# How a donor level in a strong magnetic field responds to field, mass and screening

Dear colleague,

An electron is bound to a hydrogenic donor in a magnetic field far above the donor's own atomic unit of field. With all else held fixed, in which direction and by how much does its binding energy move when

1. the field is doubled,
2. the effective mass is doubled,
3. the permittivity is doubled,
4. the electron is put into the next wider orbit of the lowest Landau level?

And fifth, what does the doubled field do to the two lowest excited levels of the narrowest orbit and to the absorption line from the ground level? I shall set up a solvable model and then answer twice, first by reasoning and then by calculation.

## The model

Take one electron of charge $-e$ and isotropic effective mass $m^*$ in a parabolic band, a fixed point charge $+e$, and a medium of relative permittivity $\varepsilon$. The natural units of length, energy and field are

$$a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad E^*=\frac{\hbar^2}{m^*a^{*2}},\qquad B^*=\frac{\hbar}{e\,a^{*2}}.$$

For $m^*=m_e$ and $\varepsilon=1$ they are the Bohr radius, the hartree and 2.35 × 10⁵ T, and the problem is that of a hydrogen atom with a fixed proton. For a model semiconductor I assume $m^*/m_e=$ 0.015 and $\varepsilon=$ 15, so every donor number below is the model's. Then $a^*=$ 52.9 nm, $E^*=$ 1.81 meV and $B^*=$ 0.235 T. We start at $B=$ 20 T, where the reduced field is $\beta=B/B^*=$ 85.1 and the Landau spacing is $\hbar eB/m^*=\beta E^*=$ 154 meV. From here on, lengths are in units of $a^*$ and energies in units of $E^*$ unless a unit is written.

My first premise is that the electron stays in the lowest Landau level with its spin fixed. Energies are counted from the bottom of that level. Let $x$ run along the field and let $\rho$ be the distance from the field line through the donor. The orbits are labelled by $M=0,1,2,\dots$, the magnitude of the angular momentum about that line in units of $\hbar$. In orbit $M$ the variable $t=\beta\rho^2/2$ has the probability density $t^M\exp(-t)/M!$. The motion along $x$ then takes place in the averaged potential

$$U(x)=-\left\langle(\rho^2+x^2)^{-1/2}\right\rangle .$$

My second premise replaces $U$ by Loudon's cut-off Coulomb potential,

$$V(x)=-\frac{1}{|x|+b},$$

with $b$ chosen so that the integral of $U-V$ over $x$ vanishes. For large $L$, the integral of $-U$ from $0$ to $L$ approaches $\langle\ln(2L/\rho)\rangle$, and that of $-V$ approaches $\ln(L/b)$. Hence $\ln b=\langle\ln(\rho/2)\rangle$. Since $\langle\ln t\rangle=\psi(M+1)$, where $\psi$ is the digamma function,

$$b=\frac{\exp[\psi(M+1)/2]}{\sqrt{2\beta}}. \tag{1}$$

Here $\psi(1)=-\gamma_E$, with $\gamma_E$ Euler's constant, and $\psi(2)=\psi(1)+1$. We start in the orbit $M=0$, where $b=$ 0.0574. The results that follow hold under these two premises.

## The levels

The wave function along the field obeys $-\tfrac12\chi''+V\chi=E\chi$. Put

$$E=-\frac{1}{2\nu^2},\qquad y=\frac{2(|x|+b)}{\nu},\qquad \nu>0 .$$

On either side of the origin the equation becomes

$$\frac{d^2\chi}{dy^2}+\left(\frac{\nu}{y}-\frac14\right)\chi=0,$$

whose decaying solution is the Whittaker function $W_{\nu,1/2}(y)$. The potential is finite and even, so $\chi$ and $\chi'$ are continuous and each level has a definite parity. An odd state vanishes at $x=0$ and an even state has zero slope there:

$$W_{\nu,1/2}(2b/\nu)=0\quad\text{(odd)},\qquad W'_{\nu,1/2}(2b/\nu)=0\quad\text{(even)}. \tag{2}$$

The prime on $W$ means the derivative with respect to $y$. The odd condition also gives the s levels of the three-dimensional potential $-1/(r+b)$, because $r$ times the radial function obeys the same equation and vanishes at $r=0$.

To solve (2) I use the series, valid for non-integer $\nu$,

$$\Gamma(1-\nu)\,W_{\nu,1/2}(y)=\exp(-y/2)\left\{1-\nu\sum_{k=0}^{\infty}\frac{(1-\nu)_k\,y^{k+1}}{k!\,(k+1)!}\,\big[\ln y+d_k\big]\right\}, \tag{3}$$

where $d_k=\psi(k+1-\nu)-\psi(k+1)-\psi(k+2)$ and $(1-\nu)_k$ is the rising factorial.

As $b\to0$, the term $k=0$ leads the sum, and the two conditions become

$$2b\left[\ln\frac{2b}{\nu}+\psi(1-\nu)+2\gamma_E-1\right]\simeq1\quad\text{(odd)},$$

$$\ln\frac{2b}{\nu}+\psi(1-\nu)+2\gamma_E+\frac{1}{2\nu}\simeq0\quad\text{(even)}.$$

In the even condition $\ln b$ tends to minus infinity, and it can be balanced in two ways. The first is $\nu\to0$, which gives

$$\frac{1}{2\nu}+\ln\frac{2}{\nu}+\gamma_E\simeq\ln\frac1b .$$

The term $1/(2\nu)$ outgrows the logarithm beside it, so the ground level sinks without limit:

$$E_0\sim-2\ln^2(1/b), \tag{4}$$

in the sense that the ratio of the two sides tends to 1.

The second way is to approach a pole of the digamma function. For $\nu=n+\delta$ with $n=1,2,\dots$ and small $\delta$, we have $\psi(1-\nu)\simeq1/\delta$. The even condition then gives $\delta\simeq1/\ln(1/b)$, and the odd condition gives $\delta\simeq2b$. The excited levels therefore close up in pairs at $-1/(2n^2)$:

$$E_n^{\rm odd}\simeq-\frac{1}{2n^2}+\frac{2b}{n^3},\qquad E_n^{\rm even}\simeq-\frac{1}{2n^2}+\frac{1}{n^3\ln(1/b)}. \tag{5}$$

The odd shift is the mean of the term $b/x^2$ in the expansion of $V$ at large $|x|$, since $\langle r^{-2}\rangle=2/n^3$ in a hydrogen s state. The expansion of $U$ has no term in $x^{-2}$, so the odd shifts below are claimed for the cut-off form $V$ and not for $U$.

## The answer by reasoning

Define the sensitivity of a level to the cut-off as $s=-d\ln|E|/d\ln b$. The Hellmann–Feynman theorem gives

$$\frac{dE}{db}=\left\langle\frac{1}{(|x|+b)^2}\right\rangle>0,$$

so $s$ is positive. For an upper bound, substitute $x=bu$. The Hamiltonian multiplied by $b$ becomes

$$bH=-\frac{1}{2b}\frac{d^2}{du^2}-\frac{1}{|u|+1},$$

and the same theorem gives $d(bE)/db=-\langle T\rangle$, where $T$ is the kinetic energy along the field. Therefore

$$s=1-\frac{\langle T\rangle}{|E|},\qquad 0<s<1, \tag{6}$$

for every level and every $b$.

The binding energy of the ground level in laboratory units is $D=E^*|E_0(b)|$. From the definitions of the units and from (1), $E^*\propto m^*/\varepsilon^2$ and $b\propto m^*/(\varepsilon\sqrt B)$. At fixed $M$, with $s$ now that of the ground level,

$$d\ln D=\frac s2\,d\ln B+(1-s)\,d\ln m^*-(2-s)\,d\ln\varepsilon . \tag{7}$$

Because (6) holds along the whole path of a change, it fixes the sign of each effect and bounds its size. For an estimate between the bounds, I take from (4) the value $s\approx2/\ln(1/b)=$ 0.700 and hold it constant.

**1. Doubled field.** The orbit contracts, $b$ falls by the factor $\sqrt2$, and the well deepens. So $D$ rises, by a factor between 1 and $\sqrt2$. The estimate is $2^{s/2}=$ 1.27.

**2. Doubled mass.** The cut-off length $ba^*$ is proportional to $\sqrt{\hbar/eB}$ and does not contain the mass, so the well is unchanged in laboratory units. For the same wave function, the heavier electron has less kinetic energy. So, by the variational principle, $D$ rises, and by (6) the factor lies between 1 and 2. The estimate is $2^{1-s}=$ 1.23.

**3. Doubled permittivity.** The potential is halved at every point in laboratory units, while the kinetic operator is unchanged. So $D$ falls by more than half, to between 1/4 and 1/2 of its value. The estimate is $2^{s-2}=$ 0.406.

**4. Wider orbit.** Going from $M=0$ to $M=1$ multiplies $b$ by $\exp(1/2)$ and leaves $E^*$ alone. By (1), this has the same effect as dividing the field by $\exp(1)$. So $D$ falls, to between $\exp(-1/2)$ and 1 times its value. The estimate is $\exp(-s/2)=$ 0.705.

**5. Excited levels at doubled field.** Both members of the pair $n=1$ sink, since $s>0$. The odd one has little room to do so. We have $0<V+1/|x|<b/x^2$, and the variational principle with the hydrogen 1s function gives

$$-\tfrac12<E_1^{\rm odd}<-\tfrac12+2b .$$

The odd level can thus sink by less than $2b$, whereas by (4) the ground level sinks by an amount that grows as $2\ln2\,\ln(1/b)$. Light polarised along the field couples these two levels, because they have opposite parity and the same $M$. I therefore expect this absorption line to move up in energy.

For the splitting of the pair, (5) suggests that the odd level sinks by $2b(1-1/\sqrt2)=$ 0.0336 and the even level by $1/\ln(1/b)-1/\ln(\sqrt2/b)=$ 0.0379. That would be a slight narrowing. The two estimates differ by less than a fifth, however, so this sign rests on a small difference of limiting forms and needs the calculation.

## The answer by calculation

At the starting point, the lowest root of the even condition (2), evaluated with (3), is $\nu=$ 0.358. This gives $|E_0|=$ 3.90 and $D=$ 7.08 meV. The limiting law (4) overestimates this binding energy by a factor of 4.2, and still by a factor of 2.6 at $b=$ 0.0001. I therefore take the energies from the roots of (2).

Differentiating the even condition with respect to $b$ gives the slope at the starting point, $s=2\,d\ln\nu/d\ln b=$ 0.630. By (7), a small change of field moves the binding energy at the rate $sD/(2B)=$ 0.111 meV/T.

For each finite change I recompute $b$ and $E^*$ and solve (2) again. The ratios are those of the new binding energy to the starting one.

| Change | New $b$ | New $D$ (meV) | Bounds on ratio | Estimated ratio | Calculated ratio |
|---|---|---|---|---|---|
| $B\to2B$ | 0.0406 | 8.77 | $1$ to $\sqrt2$ | 1.27 | 1.24 |
| $m^*\to2m^*$ | 0.115 | 9.00 | $1$ to $2$ | 1.23 | 1.27 |
| $\varepsilon\to2\varepsilon$ | 0.0287 | 2.70 | $1/4$ to $1/2$ | 0.406 | 0.381 |
| $M=0\to1$ | 0.0947 | 5.12 | $\exp(-1/2)$ to $1$ | 0.705 | 0.724 |

Each calculated ratio has the predicted direction, lies within its bounds, and agrees with its estimate to within a tenth. In every row $D$ stays below a fifth of the Landau spacing.

Where between the bounds do the four changes land? The figure shows the reduced binding energy $|E_0|$ against $b$, with the roots of (2), from left to right, for the doubled permittivity, the doubled field, the starting point, the orbit $M=1$ and the doubled mass. The points lie between the lines $s=0$ and $s=1$ drawn through the starting point, and they fall a little less steeply than the estimate with $s$ held at 0.700.

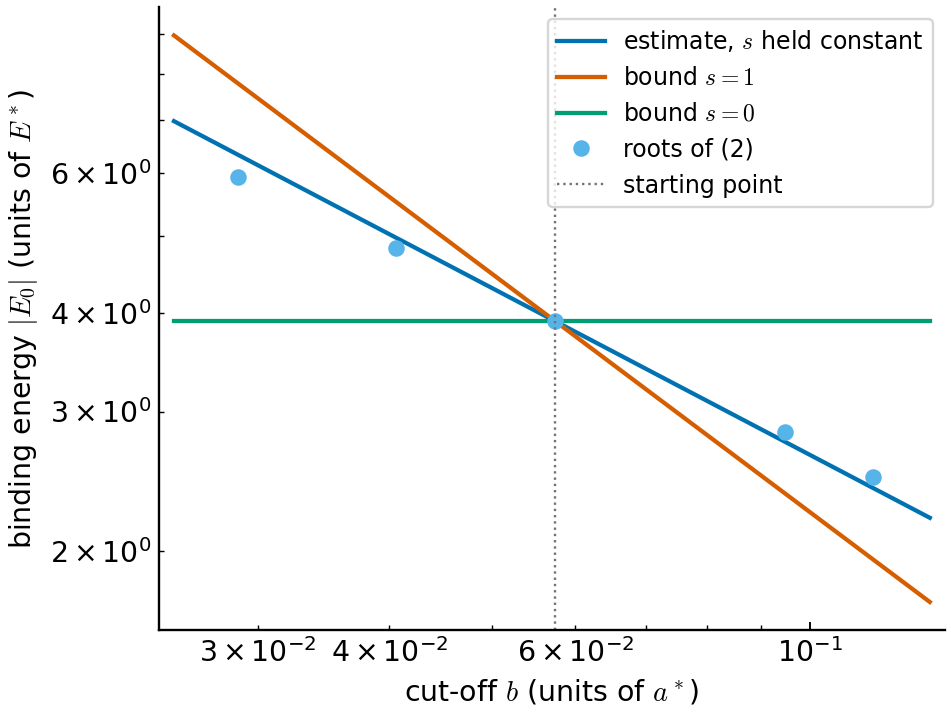

For the fifth question I take the roots of (2) with $1<\nu<2$, in the orbit $M=0$.

| Quantity (meV) | At 20 T | At 40 T |
|---|---|---|
| Binding energy, ground level | 7.08 | 8.77 |
| Binding energy, odd level $n=1$ | 0.768 | 0.800 |
| Binding energy, even level $n=1$ | 0.451 | 0.476 |
| Splitting of the pair | 0.317 | 0.324 |
| Line from ground level to odd level | 6.31 | 7.97 |

The line moves up by 1.66 meV, as expected. The odd level takes back less than a tenth of the ground level's shift, so the line follows the ground level closely.

The pair, by contrast, widens by 2.1 per cent, against the suggestion of (5). At this $b$ the odd level still sinks faster than its even partner. The pairing belongs to the limit $b\to0$: the splitting is 0.175 in units of $E^*$ at our starting point and has fallen to 0.106 at $b=$ 0.0001.

## What one field sweep fixes

Suppose you measure the slope $\sigma=\partial\ln D/\partial\ln B$, which the model puts at 0.315. Eliminating $s$ from (7) gives the other two responses without a change of sample:

$$\frac{\partial\ln D}{\partial\ln m^*}=1-2\sigma,\qquad \frac{\partial\ln D}{\partial\ln\varepsilon}=-2+2\sigma .$$

At our starting point these are 0.370 and −1.37. An error of one per cent in the permittivity thus shifts the predicted binding energy more than three times as far as the same error in the mass.

Finally, $E_0$ depends on the material and the field through $\beta$ alone. The same reduced problem therefore describes a hydrogen atom at 2.00 × 10⁷ T, where the model gives a binding energy of 106 eV. Doubling that field multiplies it by the same 1.24 as for the donor, and moving the electron to the orbit $M=1$ multiplies it by the same 0.724.

With best wishes